# Natori current of a planar ballistic MOSFET

## Premises and conventions

An n-channel MOSFET has its source on the left and its drain on the right. The coordinate $x$ runs from source to drain, $y$ along the gate width $W$, and $z$ into the semiconductor body. The symbol $q>0$ is the elementary charge, and electron energies are measured upward. The drain current $I$ is counted positive when conventional current enters the drain terminal, which means that electrons travel from source to drain. The drain voltage relative to the source is $V_D\ge 0$.

The derivation rests on these premises.

1. **One subband.** The field normal to the surface confines the electrons in $z$, and they occupy one subband with $g_v$ equivalent valleys and two spin states. Its dispersion in the plane is parabolic and isotropic with mass $m^*$:
$$
E(x,k_x,k_y)=E_1(x)+\frac{\hbar^2(k_x^2+k_y^2)}{2m^*}. \tag{1}
$$
2. **One barrier top.** The subband edge $E_1(x)$ does not depend on $y$. It has a single highest point $x_0$ between source and drain, so that $E_1(x)<E_1(x_0)$ at every other $x$.
3. **Ballistic, semiclassical motion.** Electrons move by Hamilton's equations with the energy (1). They neither scatter nor tunnel.
4. **Ideal reservoirs.** Source and drain are in equilibrium at the same temperature $T$, with Fermi levels $\mu_S$ and $\mu_D=\mu_S-qV_D$. Each fills the states that leave it according to its own Fermi function and absorbs every electron that arrives.
5. **Steady state.** No current leaves the channel through the gate or the body, and there is no generation or recombination.
6. **Wide channel.** $W$ is large enough for sums over $k_y$ to be replaced by integrals.
7. **Gate control.** The gate sets the magnitude $Q$ of the electron charge per area at $x_0$. This $Q$ is an input and is held fixed when $V_D$ is varied.

Two dimensionless energies are used throughout:
$$
\eta=\frac{\mu_S-E_1(x_0)}{k_BT},\qquad u=\frac{qV_D}{k_BT}. \tag{2}
$$
The drain Fermi level therefore lies at $(\mu_D-E_1(x_0))/k_BT=\eta-u$.

The Fermi–Dirac integrals carry the gamma-function normalisation
$$
F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{t^{\,j}\,dt}{1+e^{t-\eta}},\qquad j>-1. \tag{3}
$$
For $j=0$ the integral is elementary and gives $F_0(\eta)=\ln(1+e^\eta)$.

## Which reservoir fills which state

Since $E_1$ does not depend on $y$, the component $k_y$ is conserved along a trajectory. The total energy is conserved too, and hence so is the longitudinal part $E_1(x)+\hbar^2k_x^2/2m^*$.

Take an electron that passes $x_0$ with $k_x=k_0>0$, and follow its trajectory backward in time. At any point $x\neq x_0$ its longitudinal kinetic energy is
$$
\frac{\hbar^2k_x^2}{2m^*}=\frac{\hbar^2k_0^2}{2m^*}+E_1(x_0)-E_1(x)>0. \tag{4}
$$
The electron thus has no turning point, and the backward trajectory runs to the source. By Liouville's theorem the occupation is constant along a collisionless trajectory. The state at $x_0$ therefore has the occupation with which the source filled it, which is the source Fermi function at the conserved energy.

The same argument for $k_x<0$ leads back to the drain. With $\varepsilon=\hbar^2(k_x^2+k_y^2)/2m^*$, the occupation at the barrier top is
$$
f(k_x,k_y)=
\begin{cases}
\left[1+e^{\varepsilon/k_BT-\eta}\right]^{-1}, & k_x>0,\\[4pt]
\left[1+e^{\varepsilon/k_BT-\eta+u}\right]^{-1}, & k_x<0.
\end{cases} \tag{5}
$$
Each half of the $k$-plane has an equilibrium form, although for $V_D>0$ the whole plane does not.

## Charge at the barrier top

The density of states in the plane, per area and including spin and valleys, is $2g_v/(2\pi)^2$. In polar coordinates $k_x=k\cos\theta$, $k_y=k\sin\theta$, the right-moving half-plane is $-\pi/2<\theta<\pi/2$. Its electron density is
$$
n_S=\frac{2g_v}{4\pi^2}\int_{-\pi/2}^{\pi/2}d\theta\int_0^\infty \frac{k\,dk}{1+e^{\varepsilon/k_BT-\eta}}
=\frac{g_v}{2\pi}\int_0^\infty \frac{k\,dk}{1+e^{\varepsilon/k_BT-\eta}}. \tag{6}
$$
From $\varepsilon=\hbar^2k^2/2m^*$ follows $k\,dk=m^*d\varepsilon/\hbar^2$. Setting $t=\varepsilon/k_BT$ gives
$$
n_S=\frac{g_vm^*k_BT}{2\pi\hbar^2}\int_0^\infty\frac{dt}{1+e^{t-\eta}}
=\frac{N_{2D}}{2}F_0(\eta),\qquad
N_{2D}=\frac{g_vm^*k_BT}{\pi\hbar^2}. \tag{7}
$$
The factor $1/2$ appears because $N_{2D}$ is defined for the full plane, while the source fills half of it.

The left-moving half-plane gives the same integral with $\eta$ replaced by $\eta-u$. The total charge is therefore
$$
Q=\frac{qN_{2D}}{2}\left[F_0(\eta)+F_0(\eta-u)\right]. \tag{8}
$$
The right side increases strictly with $\eta$, from zero to infinity. Equation (8) thus fixes one value of $\eta$ for each $Q>0$ and each $V_D$.

## Current at the barrier top

The velocity along the channel is $v_x=\hbar^{-1}\partial E/\partial k_x=\hbar k\cos\theta/m^*$. The flux of right-moving electrons, per unit width and time, is
$$
J_S=\frac{2g_v}{4\pi^2}\int_{-\pi/2}^{\pi/2}\cos\theta\,d\theta\int_0^\infty\frac{\hbar k}{m^*}\,\frac{k\,dk}{1+e^{\varepsilon/k_BT-\eta}}. \tag{9}
$$
The angular integral equals 2. With $\hbar k/m^*=\sqrt{2\varepsilon/m^*}$ and $k\,dk=m^*d\varepsilon/\hbar^2$,
$$
J_S=\frac{g_vm^*}{\pi^2\hbar^2}\sqrt{\frac{2}{m^*}}\,(k_BT)^{3/2}\int_0^\infty\frac{t^{1/2}dt}{1+e^{t-\eta}}. \tag{10}
$$
By (3) the last integral is $\Gamma(3/2)F_{1/2}(\eta)=\tfrac{\sqrt\pi}{2}F_{1/2}(\eta)$. Separating the factor $N_{2D}/2$ leaves
$$
J_S=\frac{g_vm^*k_BT}{2\pi\hbar^2}\;\sqrt{\frac{2k_BT}{\pi m^*}}\;F_{1/2}(\eta)
=\frac{N_{2D}}{2}\,v_T\,F_{1/2}(\eta),\qquad v_T=\sqrt{\frac{2k_BT}{\pi m^*}}. \tag{11}
$$
The prefactors agree because
$$
\frac{1}{\pi^2}\cdot\sqrt2\cdot\frac{\sqrt\pi}{2}=\frac{1}{2\pi}\sqrt{\frac{2}{\pi}}.
$$

The drain sends the flux $J_D=(N_{2D}/2)\,v_TF_{1/2}(\eta-u)$ in the opposite direction. By premise 5 the current is the same through every cross-section, so it may be evaluated at $x_0$:
$$
I=qW(J_S-J_D)=\frac{qWN_{2D}}{2}\,v_T\left[F_{1/2}(\eta)-F_{1/2}(\eta-u)\right]. \tag{12}
$$
Equation (8) gives $qN_{2D}/2=Q/[F_0(\eta)+F_0(\eta-u)]$. Inserting this yields the Natori current:
$$
\boxed{\,I=WQ\,v_T\,\frac{F_{1/2}(\eta)-F_{1/2}(\eta-u)}{F_0(\eta)+F_0(\eta-u)}\,} \tag{13}
$$
with $\eta$ fixed by (8). The channel length does not appear in it. At given $Q$ and $V_D$, the shape of the barrier away from its top does not enter either.

## Solving for the barrier height

The condition (8) can be solved in closed form. Define
$$
\nu=\frac{2Q}{qN_{2D}},\qquad a=e^{-u},\qquad \zeta=e^\eta. \tag{14}
$$
Since $F_0(\eta)=\ln(1+e^\eta)$, equation (8) becomes $\ln[(1+\zeta)(1+a\zeta)]=\nu$, or
$$
a\zeta^2+(1+a)\zeta-(e^\nu-1)=0. \tag{15}
$$
The product of the two roots is $-(e^\nu-1)/a<0$, so one root is positive. As $\zeta=e^\eta$ must be positive, that root is the required one:
$$
\zeta=\frac{-(1+a)+\sqrt{(1-a)^2+4ae^\nu}}{2a}. \tag{16}
$$
The discriminant was simplified with $(1+a)^2-4a=(1-a)^2$. Multiplying numerator and denominator by $(1+a)+\sqrt{(1-a)^2+4ae^\nu}$ removes the division by $a$:
$$
\eta=\ln\frac{2(e^\nu-1)}{1+a+\sqrt{(1-a)^2+4ae^\nu}}. \tag{17}
$$
Equations (13) and (17) give $I$ explicitly in terms of $Q$, $V_D$ and $T$.

## Dependence on drain voltage

**Monotonic rise.** Differentiate (8) with respect to $u$ at fixed $Q$, using $dF_0/d\eta=1/(1+e^{-\eta})\equiv s(\eta)$:
$$
s(\eta)\frac{d\eta}{du}+s(\eta-u)\left(\frac{d\eta}{du}-1\right)=0
\quad\Rightarrow\quad
\frac{d\eta}{du}=\frac{s(\eta-u)}{s(\eta)+s(\eta-u)}. \tag{18}
$$
This derivative lies between 0 and 1. As $V_D$ grows, $\eta$ therefore rises and $\eta-u$ falls. Since $F_{1/2}$ is an increasing function, both changes enlarge the bracket in (12), and $I$ rises with $V_D$. In terms of energy, the barrier top moves down relative to $\mu_S$, so that the source makes up the charge no longer supplied by the drain.

**Small drain voltage.** At $u=0$, equation (8) gives $\nu=2F_0(\eta_0)$, hence $\eta_0=\ln(e^{\nu/2}-1)$. Integration by parts in (3) gives
$$
\frac{dF_{1/2}}{d\eta}=\frac{1}{\Gamma(3/2)}\int_0^\infty\frac{\tfrac12t^{-1/2}\,dt}{1+e^{t-\eta}}=F_{-1/2}(\eta),
$$
because $\Gamma(3/2)=\tfrac12\Gamma(1/2)$. In the derivative of the bracket in (12) at $u=0$, the terms with $d\eta/du$ cancel and $F_{-1/2}(\eta_0)$ remains. The channel conductance is
$$
G=\left.\frac{dI}{dV_D}\right|_{V_D=0}=WQ\,v_T\,\frac{q}{k_BT}\,\frac{F_{-1/2}(\eta_0)}{2F_0(\eta_0)}. \tag{19}
$$
It is finite although the electrons do not scatter in the channel.

**Saturation.** As $u\to\infty$, $a\to0$ and (17) gives $\eta\to\eta_s=\ln(e^\nu-1)$. The drain terms vanish, and
$$
I_{\rm sat}=WQ\,v_{\rm inj},\qquad v_{\rm inj}=v_T\,\frac{F_{1/2}(\eta_s)}{F_0(\eta_s)}. \tag{20}
$$
The current saturates because the drain has stopped supplying electrons to the barrier top, while $Q$ is fixed by the gate.

## Two limits in carrier density

**Nondegenerate limit.** For $\eta\to-\infty$ the integrand of (3) tends to $t^je^{\eta-t}$, so $F_j(\eta)/e^\eta\to1$ for each $j>-1$. Equation (13) becomes
$$
I\to WQ\,v_T\,\frac{1-e^{-u}}{1+e^{-u}}=WQ\,v_T\tanh\frac{qV_D}{2k_BT}. \tag{21}
$$
Here $v_T$ is the mean $x$-velocity of the right-moving half of a Maxwell distribution, and it is the injection velocity in saturation.

**Degenerate limit in saturation.** Let $T\to0$ at fixed $Q$, after the limit $u\to\infty$ has been taken. Then $\nu\propto1/T\to\infty$ and $\eta_s-\nu\to0$. The substitution $t=\eta s$ in (3) gives
$$
\frac{F_{1/2}(\eta)}{\eta^{3/2}}=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt s\,ds}{1+e^{\eta(s-1)}}\;\to\;\frac{2}{\sqrt\pi}\int_0^1\sqrt s\,ds=\frac{4}{3\sqrt\pi}. \tag{22}
$$
The ratio $v_{\rm inj}/(v_T\sqrt\nu)$ thus tends to $4/(3\sqrt\pi)$. With the sheet density $n=Q/q$, equations (7), (11) and (14) give $v_T\sqrt\nu=(2\hbar/m^*)\sqrt{n/g_v}$, from which the temperature has cancelled. Therefore
$$
v_{\rm inj}\to v_{\rm deg}=\frac{8\hbar}{3m^*}\sqrt{\frac{n}{\pi g_v}}. \tag{23}
$$
A direct count confirms this. At $T=0$ the source fills a half-disk of radius $k_F$, so $n=g_vk_F^2/4\pi$. The mean of $k_x$ over the half-disk is
$$
\frac{\int_{-\pi/2}^{\pi/2}\cos\theta\,d\theta\int_0^{k_F}k^2dk}{\pi k_F^2/2}=\frac{4k_F}{3\pi}.
$$
Multiplication by $\hbar/m^*$ and insertion of $k_F=\sqrt{4\pi n/g_v}$ reproduces (23).

## Illustration: a model bulk-silicon nMOSFET at low temperature

Consider a model of a bulk-silicon n-channel MOSFET at $T=$ 77 K, subject to the seven premises above. Its occupied subband has an assumed mass $m^*=$ 0.2 $m_e$, where $m_e$ is the free-electron mass, and an assumed valley number $g_v=$ 2. The gate holds the sheet density at the barrier top at $n=$ 3 × 10¹² cm$^{-2}$. The width is $W=$ 1 µm and the drain voltage is $V_D=$ 50 mV. The results belong to this model.

**Scales.** Equations (7) and (11) give $N_{2D}=$ 1.11 × 10¹² cm$^{-2}$ and $v_T=$ 6.09 × 10⁴ m/s. The charge is $Q=qn=$ 0.00481 C/m$^2$. The dimensionless drain voltage is $u=$ 7.54, and the dimensionless charge is $\nu=$ 5.41.

**Barrier height.** Equation (17) gives $\eta=$ 5.30, so the source Fermi level lies 35.2 meV above the subband edge at the barrier top. The drain argument is $\eta-u=$ −2.23.

**Current.** The integrals needed in (13) are as follows.

| Argument | $F_0$ | $F_{1/2}$ |
|---|---|---|
| $\eta$ | 5.31 | 9.61 |
| $\eta-u$ | 0.102 | 0.104 |

The drain current is
$$
I=WQ\,v_T\,\frac{F_{1/2}(\eta)-F_{1/2}(\eta-u)}{F_0(\eta)+F_0(\eta-u)},
$$
which evaluates to **515 µA**.

**Comparison with the limits.** Equation (20) gives a saturation current of 534 µA, so the current at the chosen drain voltage is 0.963 times its saturation value. The corresponding injection velocity is 1.11 × 10⁵ m/s, compared with 1.07 × 10⁵ m/s from the degenerate limit (23). At small drain voltage, (19) gives a channel resistance $1/G=$ 71.3 Ω.

How does degeneracy change the drain characteristic of this model? The plot shows the Natori current (13) and the nondegenerate expression (21) against $V_D$, both at $T=$ 77 K, $n=$ 3 × 10¹² cm$^{-2}$ and $W=$ 1 µm, with the mass and valley number assumed above. The nondegenerate curve rises more steeply at first but levels off at a lower current, while the Natori current approaches $I_{\rm sat}=$ 534 µA only at higher drain voltage.

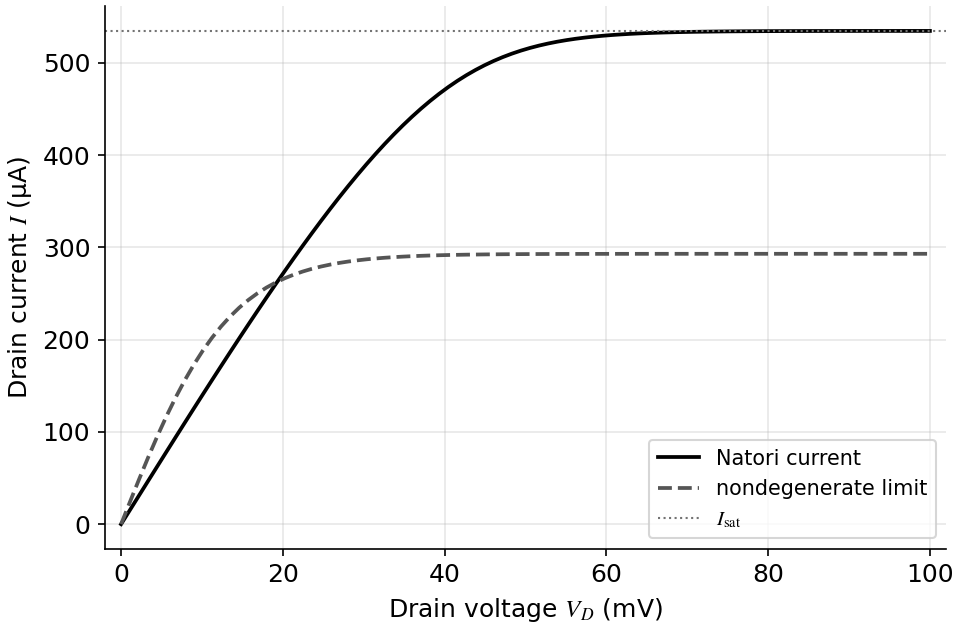

